**Gibbs minimisation for GeCl₄ + H₂ over Ge: where do the element potentials come from?**

**Question**

I want the equilibrium gas over solid Ge at 500 °C when GeCl₄ and H₂ are fed in, and I want it by minimising the Gibbs energy. My notes for the Si-Ge-H-Cl system give the solution as

ln(p_i/p⁰) = (Σ_j a_ij L_j − g_i⁰)/RT

with one multiplier L_j per element. They add that a pure solid Si phase fixes L_Si = g_Si(s), and that this phase is absent if L_Si < g_Si(s).

Why is one number per element enough, however many species there are? Why does the solid give an equation in one case and an inequality in the other? And how do I get from there to the amount of Ge deposited?

**Answer**

The multipliers enforce conservation of atoms, so there are as many of them as there are elements. A solid gives an inequality because its amount cannot go below zero. Here is the full derivation, followed by your germanium case.

**1. Premises and notation**

Temperature T and total pressure p are fixed. The gas is ideal, and each solid is a pure phase.

- n_i is the amount of gas species i, n = Σ_i n_i is the total amount of gas, and x_i = n_i/n.
- p_i = x_i p is the partial pressure, and p⁰ is the standard pressure.
- a_ij is the number of atoms of element j in one molecule of species i.
- m_k ≥ 0 is the amount of solid k, and s_kj is the number of atoms of element j in its formula unit.
- g_i⁰ is the molar Gibbs energy of gas i at T and p⁰. g_k is that of solid k at T and p.
- b_j is the total amount of element j.

The function to minimise is

G = Σ_i n_i μ_i + Σ_k m_k g_k, with μ_i = g_i⁰ + RT ln(p_i/p⁰)   (1)

subject to one balance per element:

Σ_i a_ij n_i + Σ_k s_kj m_k = b_j   (2)

I use three further premises:

- The minimum contains some gas, n > 0.
- The balances admit at least one state in which every gas species has a positive amount.
- The columns of the matrix a_ij are linearly independent, so the gas species can supply or take up any combination of the elements.

**2. The derivative of G**

Differentiate (1) with respect to n_i. The prefactor n_i gives μ_i. The logarithms give

RT Σ_l n_l ∂ln(n_l/n)/∂n_i = RT (1 − Σ_l n_l/n) = 0

Hence ∂G/∂n_i = μ_i, while ∂G/∂m_k = g_k.

**3. No gas species vanishes at the minimum**

Suppose some n_i were zero at the minimum. Move a fraction ε of the way towards the state in which all gas amounts are positive. The balances are linear, so they stay satisfied.

The slope dG/dε contains μ_i times a positive amount for each missing species. As ε → 0 that μ_i tends to −∞ through its logarithm, while all other terms stay finite. G would therefore fall, which contradicts the minimum. So every n_i > 0.

**4. One multiplier per element**

Hold the solids fixed and change the gas amounts by a small multiple of a vector v that conserves atoms:

Σ_i a_ij v_i = 0 for every j

Since all n_i > 0, both v and −v are allowed. The first-order change must then vanish: Σ_i μ_i v_i = 0.

So the vector μ is orthogonal to every v that is orthogonal to all columns of a. By linear algebra, μ lies in the span of those columns:

μ_i = Σ_j a_ij L_j   (3)

The coefficients L_j are unique because the columns are independent. Inserting μ_i from (1) gives

**ln(p_i/p⁰) = (Σ_j a_ij L_j − g_i⁰)/RT**   (4)

Adding a species to the list adds an equation of type (4), but no new multiplier.

**5. What a solid does**

Form a small amount δ of solid k from the gas. The gas must give up the atoms, so its amounts change by δ·v_i with Σ_i a_ij v_i = −s_kj. Such a v exists by the third further premise. With (3), the slope of G is

dG/dδ = g_k + Σ_i μ_i v_i = g_k − Σ_j s_kj L_j

Two cases follow:

- If m_k > 0, δ may have either sign, so the slope must be zero: Σ_j s_kj L_j = g_k.
- If m_k = 0, only δ > 0 is allowed, so the slope must not be negative: Σ_j s_kj L_j ≤ g_k.   (5)

For pure silicon the formula unit is one Si atom. If the solid is present, **L_Si = g_Si(s)**. If **L_Si < g_Si(s)**, the first case is impossible and the solid is absent. At equality the amount may be positive or zero, and the balances decide. The same holds for Ge with L_Ge and g_Ge(s).

**6. These conditions are also sufficient**

Mark by * a state that satisfies (2), (3) and (5), with equality in (5) for each solid present. Multiply (3) by n_i* and the solid conditions by m_k*, then add. The balances give

G* = Σ_j b_j L_j   (6)

Now take any other state with the same b_j. Write its μ_i as μ_i* + RT ln(x_i/x_i*), and use (2), (3) and (6):

G − G* = RT Σ_i n_i ln(x_i/x_i*) + Σ_k m_k (g_k − Σ_j s_kj L_j)   (7)

The second sum is non-negative by (5). For the first, use ln t ≤ t − 1 with t = x_i*/x_i, summing over the species with n_i > 0:

Σ_i n_i ln(x_i*/x_i) ≤ Σ_i n_i (x_i*/x_i − 1) ≤ n − n = 0

So the first sum in (7) is non-negative too, and G ≥ G*. Any state that passes the conditions is a global minimum.

**7. Choice of zeros**

Add a constant c_j per atom of element j to all Gibbs energies: g_i⁰ gains Σ_j a_ij c_j, and g_k gains Σ_j s_kj c_j. If each L_j gains c_j, then (4) and (5) are unchanged. One zero per element is therefore free.

**8. GeCl₄ and H₂ over Ge at 500 °C**

Take a model gas of H₂, HCl, GeCl₂ and GeCl₄ over pure solid Ge. The total pressure is p = 10 kPa, the standard pressure is p⁰ = 100 kPa, and the feed has a GeCl₄ mole fraction x = 0.05, the rest being H₂.

I set the zeros by g_Ge(s) = 0, g⁰(H₂) = 0 and g⁰(Cl₂) = 0. Cl₂ serves as a reference here and is not a species of the model. The remaining Gibbs energies at this temperature are assumed, round values:

- HCl: −100 kJ/mol
- GeCl₂: −190 kJ/mol
- GeCl₄: −395 kJ/mol

The results below are therefore those of the model.

With solid Ge present, L_Ge = 0. Two unknowns remain, L_H and L_Cl. Replace them by

y = exp(L_H/RT), r = exp((L_Cl − g⁰(HCl))/RT)

Then (4) gives, in units of p⁰:

- H₂: y²
- HCl: r y
- GeCl₂: A r², with A = exp((2·g⁰(HCl) − g⁰(GeCl₂))/RT) = 0.211
- GeCl₄: B r⁴, with B = exp((4·g⁰(HCl) − g⁰(GeCl₄))/RT) = 0.459

The pressures must add up to P = p/p⁰. This is a quadratic equation for y, whose positive root is

y = ½ [−r + √(r² + 4(P − A r² − B r⁴))]

Solid Ge holds no H or Cl, so the gas keeps the Cl/H atom ratio of the feed:

(r y + 2r²·A + 4r⁴·B)/(2y² + r y) = 2x/(1 − x)

Solving this numerically for r gives r = 0.0610 and y = 0.286. The element potentials are

L_Ge = 0, L_H = −8.05 kJ/mol, L_Cl = −118 kJ/mol

and the partial pressures are

- H₂: 8.18 kPa
- HCl: 1.75 kPa
- GeCl₂: 78.6 Pa
- GeCl₄: 0.637 Pa

The deposit follows from the atom balances. Per mole of feed, the hydrogen balance fixes the amount of gas:

n = (1 − x) P/(y² + ½ r y) = 1.05 mol

The gas then holds n(A r² + B r⁴)/P = 0.00832 mol of Ge, while the feed brought in 0.05 mol. The difference goes to the solid:

Δm = x − n(A r² + B r⁴)/P = 0.0417 mol

This is positive, so the solid grows and L_Ge = 0 is consistent with its presence. The Ge already there before the feed does not enter Δm, because it changes neither L_Ge nor the H and Cl balances.

Δm turns negative when the feed is rich enough in GeCl₄: the gas then takes up Ge from the solid already there. The curve shows Δm per mole of feed against x at 500 °C and 10 kPa, with enough solid Ge for some to remain at equilibrium. Before it falls through zero, the deposit passes through a maximum, at a larger x than that of the feed used here.

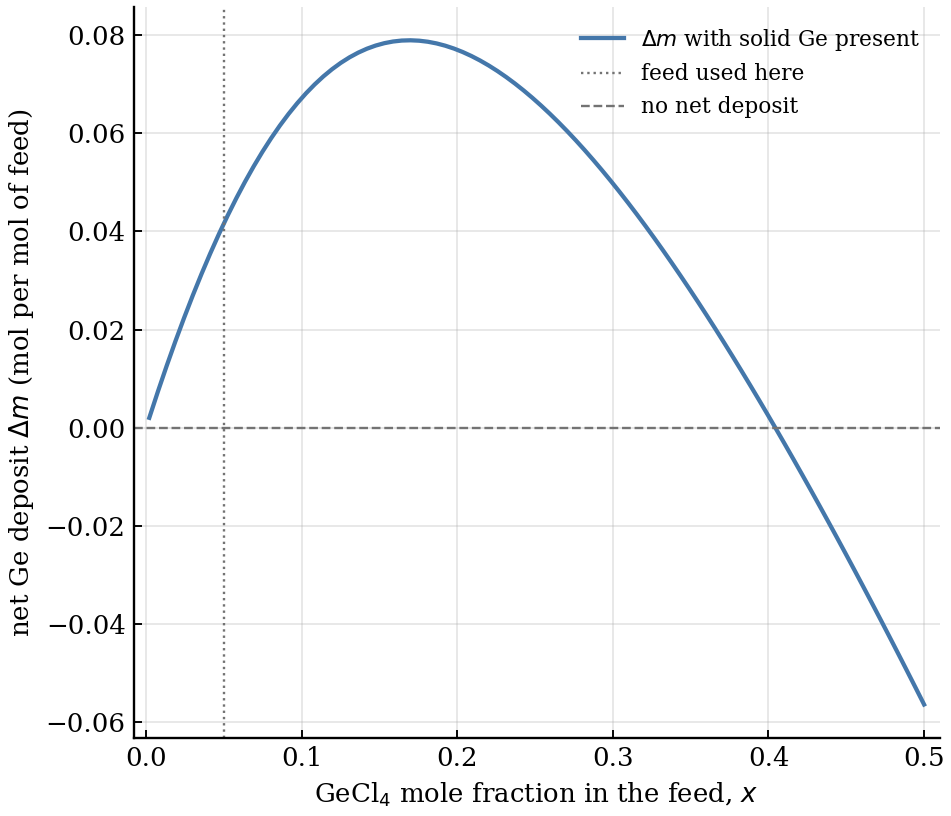

Equation (6) provides a check. Summing n_i μ_i over the four gases gives G = −38.887 kJ per mole of feed, and b_H L_H + b_Cl L_Cl gives −38.887 kJ. The solid contributes nothing to either sum, since g_Ge(s) = L_Ge = 0.

**Result:** in this model, 83.4 % of the germanium fed in as GeCl₄ is deposited at equilibrium.